Dear colleague,

When the $T^2$ of an anneal run is large, you need to know which sensor, or which relation between sensors, made it so. The statistic splits into one squared regression residual per sensor, each divided by its own conditional variance. I derive this split from the definition of $T^2$ and then work it through for lamp power and pyrometer temperature in rapid thermal annealing.

\section*{Premises and conventions}

You have $n$ reference runs and $p$ sensors. Let $x_{ij}$ be the reading of sensor $j$ in run $i$, let $\bar x_j$ be its mean over the reference runs, and let $d_{ij}=x_{ij}-\bar x_j$. Then
\begin{equation}
\sum_{i=1}^{n} d_{ij}=0 ,\qquad
S_{jk}=\frac{1}{n-1}\sum_{i=1}^{n} d_{ij}d_{ik}.
\label{eq:S}
\end{equation}
The matrix $S$ is the sample covariance with divisor $n-1$. Vectors are columns, and $\mathsf T$ marks the transpose. For any vector $v$,
\begin{equation}
v^{\mathsf T}Sv=\frac{1}{n-1}\sum_{i=1}^{n}\bigl(v^{\mathsf T}d_i\bigr)^2\ge 0 ,
\label{eq:psd}
\end{equation}
where $d_i=(d_{i1},\dots,d_{ip})^{\mathsf T}$. I assume that $S$ is positive definite. By \eqref{eq:psd} this means that no nonzero linear combination of the sensors is constant over the reference runs. It requires $n\ge p+1$, because the $n$ vectors $d_i$ add up to zero and therefore span at most $n-1$ dimensions.

A new run gives the readings $x_1,\dots,x_p$, with deviations $z_j=x_j-\bar x_j$ from the reference means. Its statistic is
\begin{equation}
T^2=z^{\mathsf T}S^{-1}z .
\label{eq:T2}
\end{equation}

The regressions are ordinary least-squares fits with an intercept, made on the reference runs. Sensor $j$ is fitted to sensors $1,\dots,j-1$, and $\hat x_j$ is the fitted function evaluated at the new readings $x_1,\dots,x_{j-1}$. The conditional variance $s_j^2$ is the residual sum of squares of that fit divided by $n-1$, the same divisor as in $S$. Sensor 1 has no predecessors, so its fit is a constant.

The claim is
\begin{equation}
T^2=\sum_{j=1}^{p}\frac{(x_j-\hat x_j)^2}{s_j^2}
\label{eq:claim}
\end{equation}
for every ordering of the sensors. It is an algebraic identity under the premises above and needs no assumption about the distribution of the readings.

\section*{Step 1: the regression in terms of $S$}

Fix $j\ge 2$. Collect the deviations of the predecessors in $u_i=(d_{i1},\dots,d_{i,j-1})^{\mathsf T}$. Let $C$ be the upper left $(j-1)\times(j-1)$ block of $S$, and let $c=(S_{1j},\dots,S_{j-1,j})^{\mathsf T}$. Any linear function with an intercept can be written as $\bar x_j+\alpha+\beta^{\mathsf T}u_i$, so the quantity to minimise is
\begin{equation}
\sum_{i=1}^{n}\bigl(d_{ij}-\alpha-\beta^{\mathsf T}u_i\bigr)^2
= n\alpha^2+(n-1)\bigl(S_{jj}-2\beta^{\mathsf T}c+\beta^{\mathsf T}C\beta\bigr).
\label{eq:rss}
\end{equation}
The terms linear in $\alpha$ have dropped out because all deviations sum to zero.

The block $C$ is positive definite. To see this, take a nonzero vector with $j-1$ entries and append zeros until it has $p$ entries; its quadratic form with $C$ is then a quadratic form with $S$, which is positive. Hence $C^{-1}$ exists, and completing the square gives
\begin{equation}
S_{jj}-2\beta^{\mathsf T}c+\beta^{\mathsf T}C\beta
=S_{jj}-c^{\mathsf T}C^{-1}c
+(\beta-C^{-1}c)^{\mathsf T}C(\beta-C^{-1}c).
\label{eq:square}
\end{equation}
The last term is zero at $\beta=C^{-1}c$ and positive elsewhere. The unique minimum of \eqref{eq:rss} is therefore at $\alpha=0$ and $\beta=b_j$, with
\begin{equation}
b_j=C^{-1}c,\qquad s_j^2=S_{jj}-c^{\mathsf T}C^{-1}c .
\label{eq:fit}
\end{equation}
Write $b_{jk}$ for the entries of $b_j$. The prediction for the new run and its residual are
\begin{equation}
\hat x_j=\bar x_j+\sum_{k<j}b_{jk}z_k,\qquad
r_j=x_j-\hat x_j=z_j-\sum_{k<j}b_{jk}z_k .
\label{eq:resid}
\end{equation}
For $j=1$ the sum over $k$ is empty, so $\hat x_1=\bar x_1$, $r_1=z_1$ and $s_1^2=S_{11}$.

\section*{Step 2: the residuals are uncorrelated}

The reference runs have residuals of the same form,
\begin{equation}
e_{ij}=d_{ij}-\sum_{k<j}b_{jk}d_{ik}.
\label{eq:e}
\end{equation}
For a predecessor $m<j$, multiply by $d_{im}$ and sum over the runs:
\begin{equation}
\frac{1}{n-1}\sum_{i=1}^{n}e_{ij}d_{im}
=S_{jm}-\sum_{k<j}S_{mk}b_{jk}
=c_m-(Cb_j)_m=0 .
\label{eq:orth}
\end{equation}
The last equality is the first half of \eqref{eq:fit}. So the residual of sensor $j$ is uncorrelated with every earlier sensor. For $m<j$, the residual $e_{im}$ is a linear combination of $d_{i1},\dots,d_{im}$, and these are all deviations of sensors earlier than $j$. It follows that
\begin{equation}
\frac{1}{n-1}\sum_{i=1}^{n}e_{ij}e_{im}=
\begin{cases}
s_j^2, & m=j,\\
0, & m\ne j.
\end{cases}
\label{eq:ee}
\end{equation}
The case $m=j$ is the definition of $s_j^2$, and the case $m>j$ follows from $m<j$ by exchanging the two indices.

\section*{Step 3: factorising the covariance}

Define a $p\times p$ matrix $B$ with ones on the diagonal, $B_{jk}=-b_{jk}$ for $k<j$, and zeros for $k>j$. Equations \eqref{eq:e} and \eqref{eq:resid} then read $e_i=Bd_i$ and $r=Bz$. Since $S=\sum_i d_id_i^{\mathsf T}/(n-1)$, equation \eqref{eq:ee} becomes
\begin{equation}
BSB^{\mathsf T}=\frac{1}{n-1}\sum_{i=1}^{n}e_ie_i^{\mathsf T}=D,
\qquad D=\mathrm{diag}(s_1^2,\dots,s_p^2).
\label{eq:BSB}
\end{equation}
Two facts let us invert this. First, $B$ is triangular with unit diagonal, so $\det B=1$ and $B^{-1}$ exists. Second, $s_j^2$ is the quadratic form of $S$ with row $j$ of $B$. That row is not zero, so $s_j^2>0$ and $D^{-1}$ exists. Therefore
\begin{equation}
S=B^{-1}D\,(B^{\mathsf T})^{-1},\qquad S^{-1}=B^{\mathsf T}D^{-1}B .
\label{eq:inv}
\end{equation}
Insert the second form into \eqref{eq:T2}:
\begin{equation}
T^2=z^{\mathsf T}B^{\mathsf T}D^{-1}Bz=r^{\mathsf T}D^{-1}r
=\sum_{j=1}^{p}\frac{r_j^2}{s_j^2}.
\label{eq:done}
\end{equation}
This is \eqref{eq:claim} for the ordering $1,\dots,p$.

Taking determinants in \eqref{eq:BSB} also gives $\det S=\prod_j s_j^2$. Moreover, the first $q$ regressions involve the first $q$ sensors and no others. Applied to those sensors alone, the argument shows that the first $q$ terms of \eqref{eq:done} add up to the $T^2$ of these $q$ sensors. Since every term is nonnegative, adding a sensor to the list cannot lower $T^2$ for a fixed set of reference runs.

\section*{Step 4: any ordering}

Let $\Pi$ be the permutation matrix that puts the sensors in another order. The deviations become $\Pi z$ and the covariance becomes $\Pi S\Pi^{\mathsf T}$, which is again positive definite. Because $\Pi^{-1}=\Pi^{\mathsf T}$,
\begin{equation}
(\Pi z)^{\mathsf T}\bigl(\Pi S\Pi^{\mathsf T}\bigr)^{-1}(\Pi z)
=z^{\mathsf T}\Pi^{\mathsf T}\Pi S^{-1}\Pi^{\mathsf T}\Pi z
=z^{\mathsf T}S^{-1}z=T^2 .
\label{eq:perm}
\end{equation}
Steps 1 to 3 apply to the permuted sensors without change. Their residual terms have the same sum $T^2$, although the single terms can differ from one ordering to the next.

\section*{The divisor in your regression output}

A regression program may report the residual variance with its degrees of freedom as divisor. The fit of sensor $j$ has $j$ coefficients, namely one intercept and $j-1$ slopes, so that variance is
\begin{equation}
\tilde s_j^{\,2}=\frac{n-1}{n-j}\,s_j^2 .
\label{eq:dof}
\end{equation}
If you put $\tilde s_j^{\,2}$ in place of $s_j^2$, term $j$ is multiplied by $(n-j)/(n-1)$, and the sum misses $T^2$ by
\begin{equation}
T^2-\sum_{j=1}^{p}\frac{r_j^2}{\tilde s_j^{\,2}}
=\sum_{j=1}^{p}\frac{j-1}{n-1}\,\frac{r_j^2}{s_j^2}.
\label{eq:miss}
\end{equation}
To use such output, first multiply each reported variance by $(n-j)/(n-1)$.

\section*{Why $s_j^2$ is called a conditional variance}

Suppose for this section that the readings are jointly normal with known mean $\mu$ and known positive definite covariance $\Sigma$. Replace $\bar x$ by $\mu$ and $S$ by $\Sigma$, and define $b_j$ and $s_j^2$ by \eqref{eq:fit}. The covariance of $r_j$ with each earlier reading is zero, by the algebra of \eqref{eq:orth}. Jointly normal variables that are uncorrelated are independent. So, given the earlier readings, $x_j=\hat x_j+r_j$ is normal with mean $\hat x_j$ and variance $s_j^2$. The sample quantity in \eqref{eq:fit} is the same expression with $S$ in place of $\Sigma$.

In this known-parameter case the ratios $r_j/s_j$ are independent standard normal variables. Each term of the sum then follows a chi-square law with one degree of freedom, and $T^2$ follows one with $p$ degrees of freedom.

\section*{Two sensors}

Let $p=2$, let $\rho=S_{12}/\sqrt{S_{11}S_{22}}$, and let $g_j=z_j/\sqrt{S_{jj}}$ be the deviation of sensor $j$ in units of its own standard deviation. From \eqref{eq:fit}, $b_{21}=S_{12}/S_{11}$ and $s_2^2=S_{22}(1-\rho^2)$, so that
\begin{equation}
T^2=g_1^2+\frac{(g_2-\rho g_1)^2}{1-\rho^2}
=\frac{g_1^2-2\rho g_1g_2+g_2^2}{1-\rho^2}.
\label{eq:two}
\end{equation}
The last form is symmetric in the two sensors, as Step 4 demands. Write $t_{2|1}$ for the conditional term when sensor 1 comes first, and $t_{1|2}$ for the one when sensor 2 comes first. Equating the two sums gives
\begin{equation}
t_{2|1}-t_{1|2}=g_2^2-g_1^2 .
\label{eq:diff}
\end{equation}
The difference between the conditional terms thus repeats what the separate deviations already say. A large conditional term tells you that the pair departs from its reference relation, and it does not name the sensor responsible.

\section*{Numerical illustration: lamp power and pyrometer temperature}

Let $x_1$ be the lamp power in percent of full output and $x_2$ the pyrometer temperature in kelvin. The readings are constructed for this example. The eight reference runs are:

\begin{center}
\begin{tabular}{ccc}
run & lamp power (\%) & temperature (K)\\
\hline
1 & 40.0 & 824\\
2 & 40.6 & 825\\
3 & 39.5 & 820\\
4 & 40.9 & 826\\
5 & 39.8 & 822\\
6 & 40.3 & 823\\
7 & 39.2 & 818\\
8 & 40.5 & 826
\end{tabular}
\end{center}

The new run reads 40.7 \% and 822 K. The reference means are 40.1 \% and 823.0 K, so the deviations are $z_1=0.600$ and $z_2=-1$. Here and below, numbers are in the units percent and kelvin. The covariance entries are
\begin{equation}
S_{11}=0.3371,\qquad S_{12}=1.586,\qquad S_{22}=8.286,
\end{equation}
and the correlation is $\rho=0.949$. Taken alone, the power is off by $g_1=1.03$ and the temperature by $g_2=-0.347$ standard deviations. Both are smaller than 2 in magnitude.

\emph{Power first.} The slope of temperature on power is $b_{21}=4.70$ K per percent. At the new power the regression predicts 825.8 K, so the residual is $r_2=-3.82$ K. The conditional variance is $s_2^2=0.827$ K$^2$. The decomposition reads
\begin{equation}
T^2=\frac{z_1^2}{S_{11}}+\frac{r_2^2}{s_2^2}
=1.07+17.65=18.72.
\end{equation}

\emph{Temperature first.} The slope of power on temperature is 0.191 percent per kelvin. The regression predicts a power of 39.91 \%, the residual is 0.791 \%, and the conditional variance is 0.0337 in squared percent. Now
\begin{equation}
T^2=0.12+18.60=18.72.
\end{equation}
Direct inversion of $S$ in \eqref{eq:T2} gives $T^2=18.72$, in agreement with both orderings. With the degrees-of-freedom variance $\tilde s_2^{\,2}$ and power first, the sum would be 16.20, which is too small by the amount in \eqref{eq:miss}.

In either order the conditional term supplies more than nine tenths of $T^2$. The lamp power lies above its mean while the temperature lies below its own, whereas in the reference runs the two rise together. The signal in this run is therefore the broken relation between power and temperature, and the first check should cover both sensors and whatever couples them.

Lamp power $x_1$ runs along the horizontal axis of the plot, and the pyrometer temperature $x_2$ is shown for the reference runs and the new run, together with the regression line $\hat x_2$ for the fixed set of reference runs. The new run lies within the reference range of each sensor, yet it falls 3.82 K below the line that the reference runs follow.

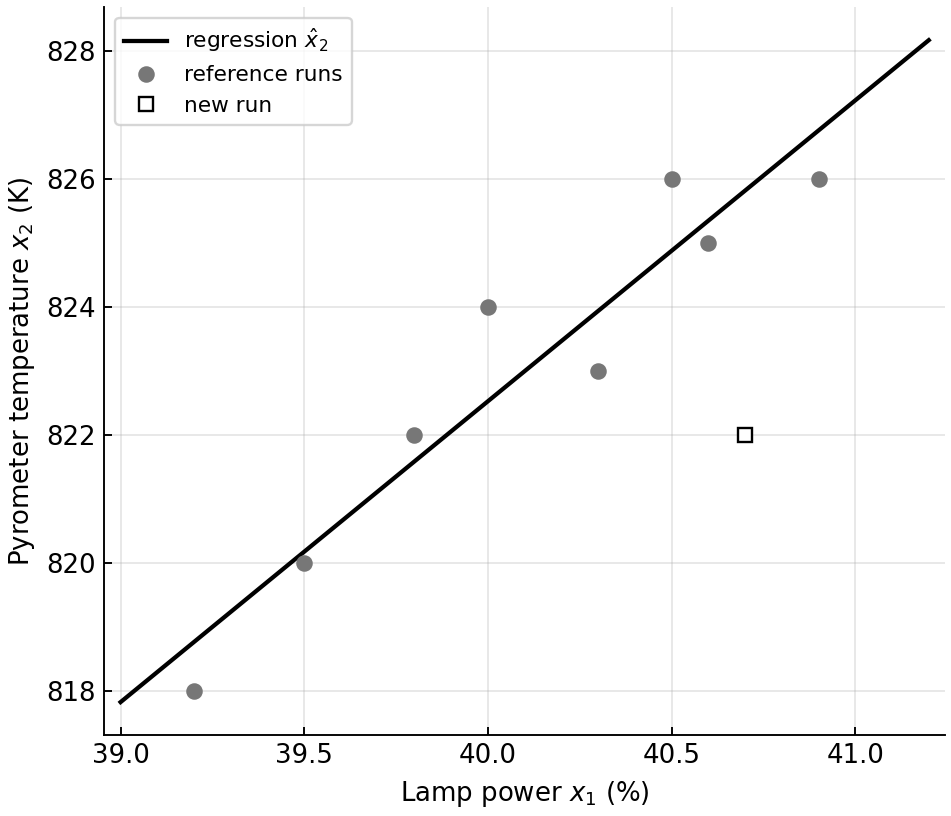

